# Losing the framing anomaly: a wrong action for $N$ filled Landau levels, and its repair

The attempt in Section 2 is **wrong**. It replaces the integral over the Chern–Simons fields by its stationary value. It thereby loses the gravitational Chern–Simons term and the thermal Hall conductance.

## 1. Conventions and model

- $\hbar=1$, except in heat currents. The carrier charge is absorbed into the one-form $A$, so a particle couples through $A_\mu\dot x^\mu$. The field is $B>0$ and the magnetic length is $B^{-1/2}$.
- Products of forms are wedge products, and $S=\int\mathcal L$. Space has an orthonormal coframe $e^1,e^2$. Space-time is oriented by $dt\,e^1e^2$.
- The bulk is gapped. Fields and geometry vary slowly on the scales of the magnetic length and the inverse gap.
- Actions are written modulo *local invariant terms*: integrals of scalars built from field strengths, curvature and strain rate.
- $J_E(T)$ is the thermal energy current along one edge, with energy measured from the chemical potential. It is positive in the direction in which the edge states of a filled level run. The thermal Hall conductance is $\kappa_{xy}=dJ_E/dT$.

The spin connection $\omega$ and the symmetric strain rate $k^{ab}$ are defined by

$$de^a+\epsilon^{ab}\,\omega\,e^b=k^{ab}\,dt\,e^b,\qquad \epsilon^{12}=1. \tag{1}$$

The spatial part of $d\omega$ is the Gauss curvature times the area form. Its integral over a sphere is $4\pi$.

An Abelian Hall state is described by a column $a$ of gauge fields:

$$\mathcal L=-\frac{1}{4\pi}\,a^TK\,da+\frac{1}{2\pi}\,(qA+s\omega)^T da. \tag{2}$$

Here $K$ is a symmetric invertible integer matrix, $q$ the charge vector and $s$ the spin vector. Let $K$ have $n_+$ positive and $n_-$ negative eigenvalues. Define

$$\nu=q^TK^{-1}q,\qquad \nu\bar s=q^TK^{-1}s,\qquad \nu\,\mathrm{var}(s)=s^TK^{-1}s-\nu\bar s^2,\qquad c=n_+-n_-.$$

**Model.** A two-dimensional semiconductor channel is treated as spinless, non-interacting electrons of isotropic mass. They fill the levels $n=0,\dots,N-1$. Then $K$ is the $N\times N$ unit matrix and $q_n=1$.

On a sphere with $N_\Phi$ flux quanta, level $n$ holds $N_\Phi+2n+1$ states. Equation (2) assigns it $\int da_n/2\pi=N_\Phi+2s_n$ particles. Hence $s_n=n+\tfrac12$, and

$$\nu=N,\qquad \bar s=\frac N2,\qquad \mathrm{var}(s)=\frac{N^2-1}{12},\qquad c=N. \tag{3}$$

Wanted: $\kappa_{xy}$, and the number $\gamma$ in the total term $(\gamma/4\pi)\,\omega\,d\omega$ of the effective action.

## 2. The wrong attempt

**W1.** Vary $a$ in (2). This gives $K\,da=q\,dA+s\,d\omega$, solved by

$$a_{\rm cl}=K^{-1}(qA+s\omega).$$

**W2.** "The action is quadratic, so the integral over $a$ is the stationary value times a constant":

$$Z=\text{const}\times e^{iS[a_{\rm cl}]}\qquad\textbf{(wrong)}.$$

**W3.** Insert $a_{\rm cl}$ and complete the square in $A$:

$$\mathcal L_{\rm cl}=\frac{1}{4\pi}(qA+s\omega)^TK^{-1}d(qA+s\omega)=\frac{\nu}{4\pi}(A+\bar s\omega)\,d(A+\bar s\omega)+\frac{\nu\,\mathrm{var}(s)}{4\pi}\,\omega\,d\omega. \tag{4}$$

**W4.** Take (4) as the whole effective action. For $N$ levels,

$$\gamma_{\rm wrong}=\nu\bar s^2+\nu\,\mathrm{var}(s)=\sum_{n=0}^{N-1}s_n^2=\frac{N(4N^2-1)}{12}\qquad\textbf{(wrong)}.$$

**W5.** The field $a$ is now fixed by the background. Nothing is left for temperature to excite, so

$$J_E=0,\qquad \kappa_{xy}=0\qquad\textbf{(wrong)}.$$

The attempt passes two checks. It gives the Hall conductance $N/2\pi$, that is $Ne^2/h$. It also gives the particle number $N(N_\Phi+N)$ on the sphere. Both follow by varying $A$, so neither tests the coefficient of $\omega\,d\omega$.

## 3. The symptom

The coefficient $\gamma$ can be tested on a curved surface with a probe that couples to $\omega$. Rotation is such a probe. We compute one angular momentum twice: from (4), and by counting orbitals.

### A capped cylinder

Take the surface $dr^2+f(r)^2d\varphi^2$, with $f(0)=0$, $f'(0)=1$, and $f=R$ beyond a finite $r$. This is a smooth cap joined to a half-infinite cylinder. The magnetic length is small against $R$ and against the radii of curvature. The field is uniform:

$$A=\Phi(r)\,d\varphi,\qquad \Phi'=Bf,\qquad \Phi(0)=0.$$

Choose a smooth weight $w(r)$. It equals 1 on the cap and well beyond, then falls to 0 on the cylinder over many orbitals. Let $L_w$ be the expectation value of $w\,p_\varphi$ summed over the electrons, with $p_\varphi=-i\partial_\varphi$.

Add $-\Omega\,w\,p_\varphi$ to the one-particle Hamiltonian. To first order in $\Omega$ the effective action changes by

$$\delta S=\Omega\int L_w\,dt.$$

In the particle's Lagrangian this probe replaces $d\varphi$ by $d\varphi+\Omega w\,dt$. So $e^1=dr$ and $e^2=f\,(d\varphi+\Omega w\,dt)$. The same replacement in $A$, and the solution of (1), give

$$A_t=\Omega w\Phi,\qquad \omega_\varphi=-f',\qquad \omega_t=-\Omega\left(f'w+\tfrac12 fw'\right). \tag{5}$$

A frame regular at the tip adds $d\varphi$ to $\omega$. That changes neither $\omega_t$ nor $d\omega$.

Consider any static, axially symmetric form $\mathcal A$, and switch on a small component $\mathcal A_t$ that vanishes at large $r$. Then

$$\delta\,\frac{1}{4\pi}\int\mathcal A\,d\mathcal A=\frac{1}{2\pi}\int\delta\mathcal A\,d\mathcal A=\int dt\int_0^\infty dr\,\mathcal A_t\,\mathcal A_\varphi'. \tag{6}$$

### What the attempt predicts

For $N$ levels, (4) is a sum of such terms with $\mathcal A=A+s_n\omega$. Put $u=\Phi-s_nf'$. It starts from $-s_n$ at the tip and equals $\Phi$ on the cylinder. By (5) and (6), level $n$ contributes

$$L_{w,n}^{\rm cl}=\int_0^\infty\left(wu-\tfrac12 s_nfw'\right)u'\,dr.$$

- First term: $w=1$ wherever $u\neq\Phi$. The integral is therefore $C-\tfrac12s_n^2$, with $C=\int_0^\infty\Phi\,w\,d\Phi$.
- Second term: $w'$ is nonzero on the cylinder, where $f=R$ and $u'=BR$. Since $\int w'\,dr=-1$, it gives $\tfrac12s_nBR^2$.

Hence

$$L_{w,n}^{\rm cl}=C+\tfrac12s_nBR^2-\tfrac12s_n^2. \tag{7}$$

### What the electrons give

On the plane, level $n$ holds one orbital for each angular momentum $m=-n,-n+1,\dots$ Deform the plane into the capped cylinder, keeping the axial symmetry and the gaps. The integers $m$ cannot change.

Let $W(m)$ be the mean of $w$ in orbital $m$. On the cap $W=1$. On the cylinder the orbital is an oscillator state centred at $\Phi=m$. Its variance is $s_n/B$ in $r$, hence $s_nBR^2$ in $\Phi$. There $W$ is the convolution of $w$ with a symmetric distribution of that variance.

Integrate by parts, and use that variances add under convolution:

$$\int_0^\infty mW\,dm=\int_0^\infty\frac{m^2}{2}\left(-\frac{dW}{dm}\right)dm=C+\tfrac12s_nBR^2.$$

The sum over orbitals follows from the midpoint Euler–Maclaurin formula for $F(m)=mW(m)$. The lower limit is $-n-\tfrac12=-s_n$:

$$\sum_{m\ge -n}F(m)=\int_{-s_n}^\infty F\,dm+\frac{1}{24}F'(-s_n).$$

Near the lower limit $F=m$, so $F'=1$ and all higher derivatives vanish. The remainder tends to zero in the limit of slowly varying $w$. Thus

$$L_{w,n}=C+\tfrac12s_nBR^2-\tfrac12s_n^2+\frac{1}{24}. \tag{8}$$

**Symptom 1.** Equations (7) and (8) agree in the cutoff term, in the $BR^2$ term and in the $s_n^2$ term. They differ by $1/24$ per level. The difference is independent of $n$, of $B$ and of the shape of the cap.

Two remedies are ruled out.

- Changing $s_n$ would spoil the count on the sphere and the $BR^2$ term.
- Local invariant terms contribute nothing to $L_w$. Where $w$ is constant, the probe is a change of coordinates. Where $w$ varies, the surface is flat and $B$ is uniform. There the probe makes an electric field and a traceless strain rate, and a scalar linear in either is a total derivative.

### The missing heat current

End the sample with a monotonically rising potential. Each filled level then crosses the chemical potential once and gives one chiral fermion branch. Let $k_BT$ be small against the distance from the chemical potential to the bulk levels, and let the edge be long.

The group velocity cancels the density of states. With the Fermi function $n_F$ and the step function $\Theta$,

$$J_E=\frac{N}{2\pi\hbar}\int_{-\infty}^{\infty}\varepsilon\,\big[n_F(\varepsilon)-\Theta(-\varepsilon)\big]\,d\varepsilon=N\,\frac{\pi k_B^2T^2}{12\hbar}. \tag{9}$$

**Symptom 2.** The edge carries heat, against W5. Like the first discrepancy, this one counts the levels and ignores their spins. The missing term must depend on $K$ and not on $s$.

## 4. The faulty line

The fault is in **W2**. Write $a=a_{\rm cl}+b$, with $b$ a globally defined one-form. On a closed space-time the terms linear in $b$ cancel:

$$Z=e^{i\int\mathcal L_{\rm cl}}\,Z_0,\qquad Z_0=\int\mathcal Db\,\exp\left(-\frac{i}{4\pi}\int b^TK\,db\right). \tag{10}$$

The factor $Z_0$ contains no $A$, $q$ or $s$. This is why the responses obtained by varying $A$ came out right.

Its exponent contains no metric either, and W2 concluded that $Z_0$ is a constant. But the integral needs a gauge condition and a regulator, and both use the metric. A factor that depends on the metric belongs to the geometric response.

Step W1 and the algebra of W3 stand. Step W4 inherits the fault. So does W5: setting $b=0$ also discards the edge degrees of freedom.

## 5. The mended derivation

### Phase of the fluctuation integral

Premises: space-time $M$ is closed and oriented, with the Riemannian metric $dt^2+e^ae^a$. The integral is regulated by zeta functions in this metric. No frame-dependent counterterm is added.

Diagonalise $K$ by an orthogonal transformation, with eigenvalues $K_I$. Impose the gauge $d{\star}b=0$. Expand each component of $b$ in real orthonormal eigenforms of $\star d$, with eigenvalues $\lambda$ and amplitudes $\xi$. Then $\int b\,db=\sum\lambda\,\xi^2$, and each amplitude gives a Fresnel integral:

$$\int_{-\infty}^{\infty}d\xi\;e^{-iK_I\lambda\xi^2/4\pi}=\frac{2\pi}{\sqrt{|K_I\lambda|}}\,\exp\left[-\frac{i\pi}{4}\,\mathrm{sgn}(K_I)\,\mathrm{sgn}(\lambda)\right].$$

The gauge-fixing determinant is positive, and zero modes have zero action. Neither adds a phase. The sum of $\mathrm{sgn}(K_I)$ is $c$, so

$$Z_0=|Z_0|\,e^{-i\pi c\eta/4},\qquad \eta=\sum_{\lambda\ne0}\mathrm{sgn}(\lambda)\,|\lambda|^{-z}\Big|_{z\to0}. \tag{11}$$

The limit means analytic continuation in $z$. The spectral asymmetry $\eta$ depends on the metric.

### From the phase to a Chern–Simons term

Let $M$ bound an oriented four-manifold $X$, with the outward normal taken first and a product metric near the boundary. The Atiyah–Patodi–Singer signature theorem states

$$\eta=\frac13\int_Xp_1-\sigma(X),\qquad p_1=-\frac{1}{8\pi^2}\,\mathrm{tr}\,\mathcal R^2.$$

Here $\mathcal R$ is the curvature two-form, a real antisymmetric matrix. The signature $\sigma(X)$ is an integer independent of the metric.

Up to an integer, $\int_Xp_1$ equals the Chern–Simons functional of the Levi-Civita connection $\Gamma$ of $M$:

$$\mathcal I=-\frac{1}{8\pi^2}\int_M\mathrm{tr}\left(\Gamma\,d\Gamma+\tfrac23\Gamma^3\right).$$

Under a continuous change of the metric, therefore, $\delta\eta=\delta\mathcal I/3$. Up to a constant, the phase in (11) is

$$S_{\rm grav}=-\frac{\pi c}{4}\cdot\frac{\mathcal I}{3}=-\frac{2\pi c}{24}\,\mathcal I. \tag{12}$$

**Framing anomaly.** The functional $\mathcal I$ is defined modulo integers, and a framing of $M$ selects its branch. Define one unit of framing as $\mathcal I\to\mathcal I+1$. Multiplying $Z_0$ by $e^{2\pi ic\mathcal I/24}$ would remove the metric from its phase. The product would then change by

$$e^{2\pi ic/24}$$

per unit of framing. Under the premises that led to (11) we keep $Z_0$ itself, and with it the term (12).

### The effective action

By (1), the connection has the components $\Gamma^{ab}=\epsilon^{ab}\omega$ and $\Gamma^{a0}=k^{ab}e^b$. The second set is a tensor under spatial frame rotations and adds a local invariant term.

For the first set, $\mathrm{tr}\,\epsilon^2=-2$ and the cubic term vanishes. Hence

$$\mathcal I=\frac{1}{4\pi^2}\int\omega\,d\omega,\qquad S_{\rm grav}=-\frac{c}{48\pi}\int\omega\,d\omega.$$

Add this to (4):

$$\boxed{\mathcal L_{\rm eff}=\frac{\nu}{4\pi}(A+\bar s\omega)\,d(A+\bar s\omega)+\frac{\nu\,\mathrm{var}(s)}{4\pi}\,\omega\,d\omega-\frac{c}{48\pi}\,\omega\,d\omega} \tag{13}$$

So $\gamma=s^TK^{-1}s-c/12$.

**Check on the cap.** Apply (5) and (6) to the new term, noting that $w=1$ wherever $f''\ne0$:

$$\Delta L_w=-\frac{c}{12}\int_0^\infty f'f''\,dr=-\frac{c}{24}\,\Big[f'^2\Big]_{r=0}^{r=\infty}=\frac{c}{24}.$$

With $c=N$ this is the $1/24$ per level found in (8), with the same sign. Symptom 1 is gone. The part of $L_w$ that is independent of $w$ and $R$ is

$$L_{\rm cap}=-\frac12\sum_ns_n^2+\frac{c}{24}=-\frac{\gamma}{2}. \tag{14}$$

### The matching edge

Let the fluid end on the cylinder, with edge coordinate $y=R\varphi$, and impose $b_t=0$ there. In the bulk, $b_t$ is a Lagrange multiplier. It makes the spatial part of $b$ a gradient, $b_i=\partial_i\theta$. The action in (10) then reduces to a boundary term.

Add an edge energy with a positive definite symmetric matrix $V$. The edge Lagrangian density is

$$\mathcal L_{\rm edge}=-\frac{1}{4\pi}\left(\partial_t\theta^TK\,\partial_y\theta+\partial_y\theta^TV\,\partial_y\theta\right). \tag{15}$$

The mode velocities are the eigenvalues of $K^{-1}V$. By Sylvester's law of inertia, $n_+$ are positive and $n_-$ are negative.

**What the edge must supply.** Fill level $n$ up to $m=m_F$. Its total angular momentum is

$$\sum_{m=-n}^{m_F}m=\tfrac12\left(m_F+\tfrac12\right)^2-\tfrac12s_n^2.$$

This is the integral of $m$ from $-s_n$ to $m_F+\tfrac12$, with no added $1/24$. The cap holds $+1/24$, so the edge must hold $-1/24$.

**What it does supply.** A mode of positive velocity has quanta of angular momentum $j=1,2,\dots$ With a cutoff length $\delta$, its zero-point value is

$$\frac12\sum_{j\ge1}j\,e^{-j\delta/R}=\frac{1}{8\sinh^2(\delta/2R)}=\frac{R^2}{2\delta^2}-\frac1{24}+O(\delta^2/R^2).$$

The first term scales as $R^2$. The term independent of $R$ and $\delta$ is $-1/24$. A mode of negative velocity gives the opposite sign. In total

$$L_{\rm edge}=-\frac{c}{24},$$

which cancels the bulk term $c/24$. A full rotation acts on this part as $e^{-2\pi iL_{\rm edge}}=e^{2\pi ic/24}$, the framing phase.

### Heat current

Restore $\hbar$. Take one mode of speed $v$ at temperature $T$, with the edge charges fixed and $k_BT$ small against the bulk gap. Its quanta have energies $\hbar vj/R$. Its energy current is $v$ times its energy per length:

$$J=\frac{\hbar v^2}{2\pi R^2}\,G(x),\qquad G(x)=\sum_{j\ge1}\frac{j}{e^{jx}-1}-\frac1{24},\qquad x=\frac{\hbar v}{Rk_BT}.$$

The function $-24\,G$ is the Eisenstein series $E_2$. Its modular transformation law reads

$$G(x)=-\left(\frac{2\pi}{x}\right)^2G\!\left(\frac{4\pi^2}{x}\right)-\frac{1}{2x}.$$

A long edge means $x\to0$. Then $G(4\pi^2/x)$ tends to the zero-point value $-1/24$, and $x^2G(x)\to(2\pi)^2/24$. The same $1/24$ thus fixes the heat current:

$$J=\frac{\hbar v^2}{2\pi R^2}\cdot\frac{1}{24}\left(\frac{2\pi Rk_BT}{\hbar v}\right)^2=\frac{\pi k_B^2T^2}{12\hbar}.$$

Both $v$ and $R$ have cancelled. Sum over the modes with the signs of their velocities, and differentiate with respect to $T$:

$$\boxed{J_E=\frac{\pi c\,k_B^2T^2}{12\hbar},\qquad \kappa_{xy}=c\,\frac{\pi^2k_B^2T}{3h}} \tag{16}$$

For $c=N$ this agrees with the fermion result (9). Symptom 2 is gone.

The current of one mode approaches the long-edge value at small $x$ and merges with the zero-point term $G=-1/24$ at large $x$; these are the two limits that the modular law connects. The plot shows $J$ in units of $\pi k_B^2T^2/12\hbar$, that is $6x^2G(x)/\pi^2$, which depends on $v$, $R$ and $T$ only through $x$. The term $-1/2x$ of the modular law gives the leading correction for an edge of finite length, so the curve follows $1-3x/\pi^2$ at small $x$.

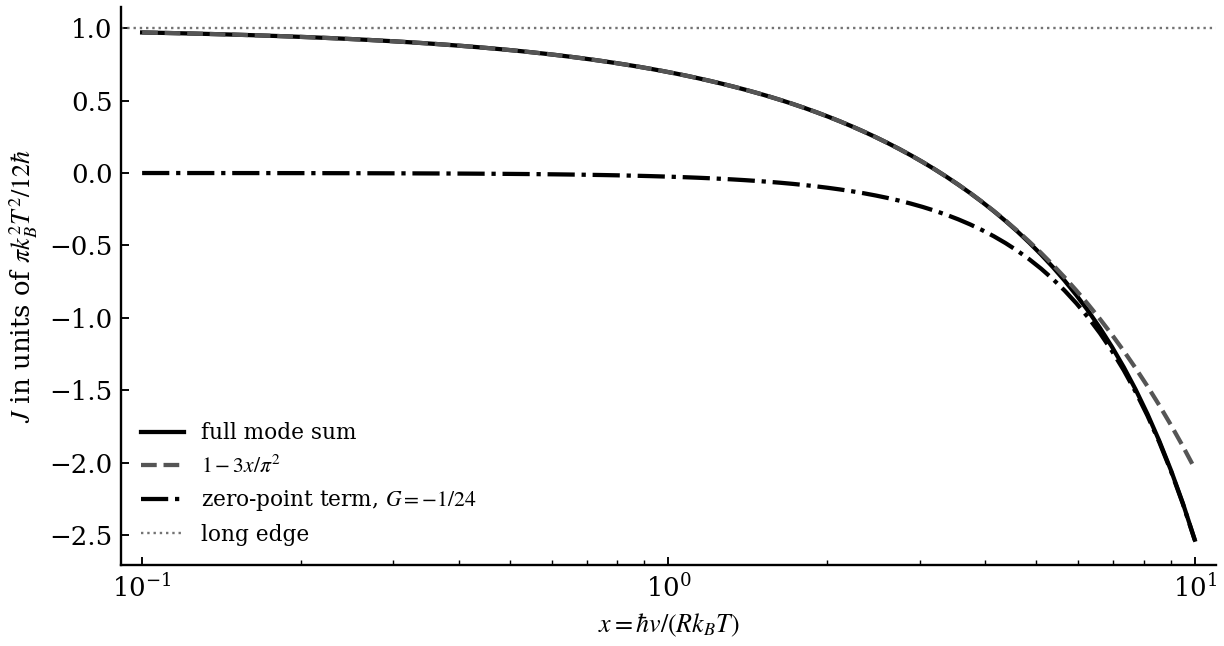

The spin vector does not appear in (15). So $\kappa_{xy}$ measures $c$, whereas $L_{\rm cap}$ measures the combination $s^TK^{-1}s-c/12$. The $\mathrm{var}(s)$ term and the $c$ term have the same form in (13), but the first carries no heat.

## 6. Size of the error for $N$ filled levels

**Geometric response.** Insert (3) into (13):

$$\gamma=\frac{N(4N^2-1)}{12}-\frac{N}{12}=\frac{N(2N^2-1)}{6},\qquad \frac{\gamma_{\rm wrong}-\gamma}{\gamma}=\frac{1}{4N^2-2}.$$

By (14), the attempt puts $L_{\rm cap}$ too low by $N\hbar/24$. For one level it gives $-\hbar/8$ in place of $-\hbar/12$.

| $N$ | $\gamma_{\rm wrong}$ | $\gamma$ | Excess (%) | $L_{\rm cap}/\hbar$, wrong | $L_{\rm cap}/\hbar$, mended |
|---|---|---|---|---|---|
| 1 | 0.250 | 0.167 | 50.0 | -0.125 | -0.083 |
| 2 | 2.500 | 2.333 | 7.1 | -1.250 | -1.167 |
| 3 | 8.750 | 8.500 | 2.9 | -4.375 | -4.250 |
| 4 | 21.000 | 20.667 | 1.6 | -10.500 | -10.333 |

The absolute error grows as $N$, while $\gamma$ grows as $N^3$. The relative error is therefore largest at $N=1$.

**Thermal response.** The attempt gives zero, so it misses the whole of (16) at every $N$. At $T=$ 0.1 K the missing amounts are:

| $N$ | $J_E$ (W) | $\kappa_{xy}$ (W/K) |
|---|---|---|
| 1 | 4.73 × 10⁻¹⁵ | 9.46 × 10⁻¹⁴ |
| 2 | 9.46 × 10⁻¹⁵ | 1.89 × 10⁻¹³ |
| 3 | 1.42 × 10⁻¹⁴ | 2.84 × 10⁻¹³ |
| 4 | 1.89 × 10⁻¹⁴ | 3.79 × 10⁻¹³ |

Take a strip whose two edges exchange no energy, share one chemical potential, and are held at $T\pm\Delta T/2$. Their currents run in opposite directions. Since $J_E$ is quadratic in $T$, the net heat current is

$$J_E\!\left(T+\tfrac12\Delta T\right)-J_E\!\left(T-\tfrac12\Delta T\right)=\kappa_{xy}(T)\,\Delta T.$$

For $N=2$, $T=$ 0.1 K and $\Delta T=$ 0.01 K, the strip carries 1.89 × 10⁻¹⁵ W, where the attempt predicts none.